# Lindemann curve as an upper bound on strong-collision fall-off

The dissociation rate of a molecule such as CF₄ depends on pressure, because collisions must supply the energy that the reaction consumes. Two numbers, the low-pressure and the high-pressure rate constant, define the Lindemann curve. This curve is an upper bound on the strong-collision rate at every pressure, whatever the energy dependence of the microcanonical rate.

## Premises and notation

A molecule A with internal energy $E$ dissociates at the microcanonical rate $k(E)\ge 0$. Let $\mathcal R$ be the set of energies with $k(E)>0$. For a rate that is positive everywhere above a threshold $E_0$ and zero below it, $\mathcal R$ is the range $E>E_0$.

1. **Strong collisions.** Each collision redraws the energy of A from the thermal distribution $f(E)$ at the gas temperature, with $\int f\,dE=1$, whatever the energy before the collision.
2. **One collision frequency.** Collisions occur at the rate $\omega=Z[\mathrm M]$, where $[\mathrm M]$ is the number density of the bath gas and the coefficient $Z$ does not depend on $E$.
3. **Steady state.** Fresh A enters at energies outside $\mathcal R$ at the rate at which A dissociates. The population $n(E)$ per unit energy and the total $N=\int n\,dE$ are then constant in time.
4. **Finite rate at high pressure.** The thermal average of $k(E)$ is positive and finite.

Two thermal quantities are needed:

$$\theta=\int_{\mathcal R} f(E)\,dE,\qquad k_\infty=\int_{\mathcal R} k(E)f(E)\,dE .$$

The first is the thermal fraction of molecules at reactive energies. Since $k_\infty>0$, $\theta$ is positive too.

## Step 1: the rate at a given pressure

At a reactive energy, collisions bring molecules in at the rate $\omega N f(E)$ and take them away at the rate $\omega n(E)$. Reaction removes them at the rate $k(E)n(E)$. No feed enters here, so the steady state requires

$$0=\omega N f(E)-\omega n(E)-k(E)n(E),\qquad n(E)=\frac{\omega N f(E)}{\omega+k(E)} .$$

The unimolecular rate constant is the total dissociation rate divided by $N$:

$$k_{\mathrm{uni}}=\frac1N\int_{\mathcal R}k(E)n(E)\,dE=\int_{\mathcal R} f(E)\,\frac{\omega k(E)}{\omega+k(E)}\,dE. \tag{1}$$

## Step 2: the two limits

Divide (1) by $\omega$. The integrand becomes $f k/(\omega+k)$, which rises towards $f$ at each reactive energy as $\omega$ falls to zero. By the monotone convergence theorem, $k_{\mathrm{uni}}/\omega\to\theta$. The low-pressure rate is therefore

$$k_0[\mathrm M]=\omega\theta,\qquad k_0=Z\theta .$$

As $\omega$ grows without bound, $\omega k/(\omega+k)$ rises towards $k$. The same theorem gives $k_{\mathrm{uni}}\to k_\infty$.

The Lindemann curve built from these limits is

$$k_{\mathrm L}=\frac{k_0[\mathrm M]\,k_\infty}{k_0[\mathrm M]+k_\infty}. \tag{2}$$

## Step 3: the curve as the rate of an averaged molecule

Define the mean microcanonical rate of thermally distributed molecules at reactive energies:

$$\kappa=\frac{k_\infty}{\theta}.$$

Let $g(k)=\omega k/(\omega+k)$. If every reactive molecule had the rate $\kappa$, equation (1) would give $\theta g(\kappa)$. Inserting $\kappa$ yields

$$\theta g(\kappa)=\frac{\omega\,\theta\kappa}{\omega+\kappa}
=\frac{\omega k_\infty}{\omega+k_\infty/\theta}
=\frac{\omega\theta\,k_\infty}{\omega\theta+k_\infty}=k_{\mathrm L}. \tag{3}$$

The Lindemann curve thus replaces the spread of rates by its mean. What remains is to compare $g$ at the mean with the mean of $g$.

## Step 4: the gap in closed form

Write $g(k)=\omega-\omega^2/(\omega+k)$. Its slope at $\kappa$ is $g'(\kappa)=\omega^2/(\omega+\kappa)^2$. The height of the tangent at $\kappa$ above the function is

$$g(\kappa)+g'(\kappa)(k-\kappa)-g(k)
=\omega^2\left[\frac1{\omega+k}-\frac1{\omega+\kappa}+\frac{k-\kappa}{(\omega+\kappa)^2}\right].$$

The first two terms in the bracket combine to $-(k-\kappa)/[(\omega+k)(\omega+\kappa)]$. Adding the third term gives

$$g(\kappa)+g'(\kappa)(k-\kappa)-g(k)
=\frac{\omega^2(k-\kappa)^2}{(\omega+\kappa)^2(\omega+k)} .\tag{4}$$

Multiply (4) by $f(E)$ and integrate over $\mathcal R$. The linear term vanishes, because

$$\int_{\mathcal R} f\,(k-\kappa)\,dE=k_\infty-\kappa\theta=0 .$$

The first term gives $\theta g(\kappa)=k_{\mathrm L}$ by (3), and the last gives $k_{\mathrm{uni}}$ by (1). Hence

$$k_{\mathrm L}-k_{\mathrm{uni}}=\frac{\omega^2}{(\omega+\kappa)^2}\int_{\mathcal R} f(E)\,\frac{\left[k(E)-\kappa\right]^2}{\omega+k(E)}\,dE. \tag{5}$$

## Step 5: the bound and its equality case

Every factor on the right of (5) is non-negative. Therefore

$$\boxed{\,k_{\mathrm{uni}}\le\frac{k_0[\mathrm M]\,k_\infty}{k_0[\mathrm M]+k_\infty}\,}$$

at every positive, finite $[\mathrm M]$.

Equality requires the integral in (5) to vanish. Its integrand is non-negative, so this happens if and only if $k(E)=\kappa$ at all reactive energies, apart from a set that carries no thermal population. For a rate that is positive everywhere above threshold, equality at finite pressure thus means a constant $k(E)$ above threshold, with the same exception.

## Consequence for reading rate data

Suppose $k_{\mathrm{uni}}$ at one pressure and $k_\infty$ are known, and $k_0$ is wanted. Taking reciprocals of the bound gives

$$\frac1{k_{\mathrm{uni}}}\ge\frac1{k_0[\mathrm M]}+\frac1{k_\infty}.$$

At finite pressure $\omega k/(\omega+k)<k$ for every reactive energy, so $k_{\mathrm{uni}}<k_\infty$ and the rearrangement has a positive denominator:

$$k_0[\mathrm M]\ \ge\ \frac{k_{\mathrm{uni}}k_\infty}{k_\infty-k_{\mathrm{uni}}}. \tag{6}$$

Solving the Lindemann formula for $k_0[\mathrm M]$ therefore yields a lower bound on the strong-collision value.

## Numerical illustration: a model of CF₄ in argon

Take dilute CF₄ in argon at 0.5 atm and 2400 K. Treat the gas as ideal and assign the whole pressure to argon, so that $[\mathrm M]=p/(k_{\mathrm B}T)$.

The molecule is modelled by classical harmonic oscillators. A nonlinear molecule of five atoms has $s=3\cdot5-6=9$ vibrational modes. With energy measured from the classical minimum, the thermal distribution and the assumed Kassel form of the microcanonical rate are

$$f(E)=\frac{(E/k_{\mathrm B}T)^{s-1}e^{-E/k_{\mathrm B}T}}{(s-1)!\,k_{\mathrm B}T},\qquad
k(E)=A\left(1-\frac{E_0}{E}\right)^{s-1}\quad(E>E_0).$$

The assumed parameters are a threshold $E_0$ of 5.2 eV, a frequency factor $A$ of 10¹⁵ s⁻¹ and a collision coefficient $Z$ of 5 × 10⁻¹⁰ cm³ s⁻¹.

Set $x_0=E_0/(k_{\mathrm B}T)$ and $u=(E-E_0)/(k_{\mathrm B}T)$. In $k_\infty$ the factors $(x_0+u)^{s-1}$ cancel. In $\theta$ the binomial expansion of $(x_0+u)^{s-1}$ is integrated term by term with $\int_0^\infty u^m e^{-u}du=m!$. The results are

$$k_\infty=A e^{-x_0},\qquad \theta=e^{-x_0}\sum_{j=0}^{s-1}\frac{x_0^{\,j}}{j!}.$$

Equation (1) becomes

$$k_{\mathrm{uni}}=\frac{A e^{-x_0}}{(s-1)!}\int_0^\infty\frac{u^{s-1}e^{-u}}{1+\dfrac{A}{\omega}\left(\dfrac{u}{x_0+u}\right)^{s-1}}\,du ,$$

which is integrated numerically. Here $x_0$ is 25.1, and the other values are:

| Quantity | Value in s⁻¹ |
|---|---|
| Collision frequency $\omega$ | 7.64 × 10⁸ |
| Mean reactive rate $\kappa$ | 1.76 × 10⁸ |
| Low-pressure rate $k_0[\mathrm M]$ | 5.22 × 10⁴ |
| High-pressure rate $k_\infty$ | 1.20 × 10⁴ |
| Lindemann curve $k_{\mathrm L}$ | 9780 |
| Strong-collision rate $k_{\mathrm{uni}}$ | 1620 |
| Gap from equation (5) | 8160 |

The Lindemann value is 6.02 times the strong-collision rate of this model. The gap from (5) agrees with the difference between the two rates, as the derivation requires.

The strong-collision rate stays below the Lindemann curve over the whole plotted range and approaches $k_\infty$ only at much higher pressure. Both rates are plotted against the argon pressure at 2400 K, with $E_0$, $A$ and $Z$ held at their assumed values. The vertical line marks the pressure of 0.5 atm used in the table.

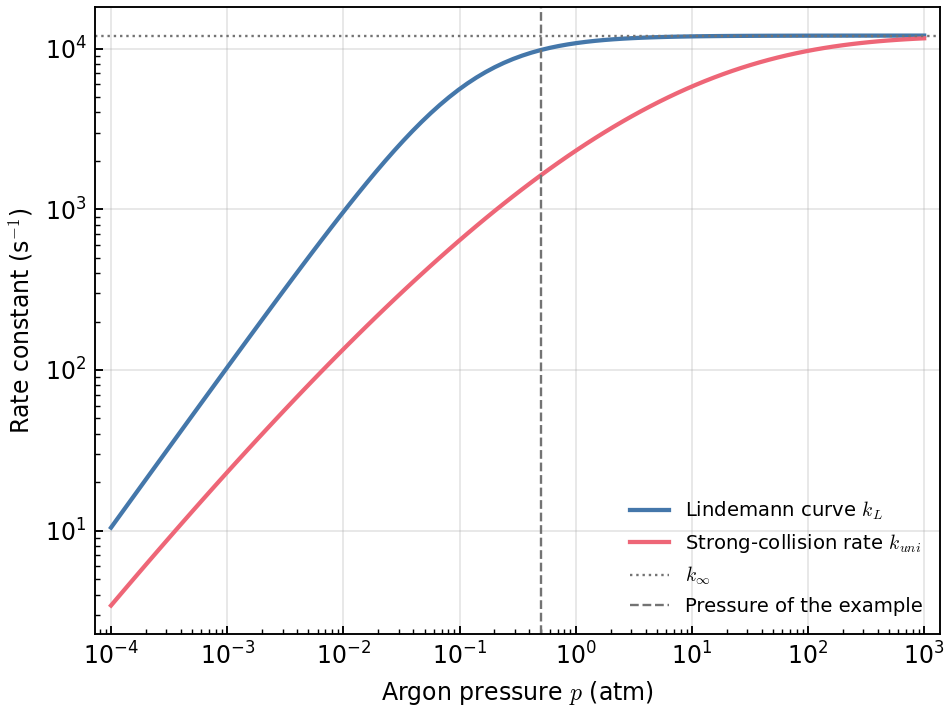

Equation (6) applied to the model's $k_{\mathrm{uni}}$ and $k_\infty$ returns 1880 s⁻¹, which lies below the model's $k_0[\mathrm M]$ of 5.22 × 10⁴ s⁻¹. These rates follow from the assumed parameters and belong to the model, not to measured CF₄.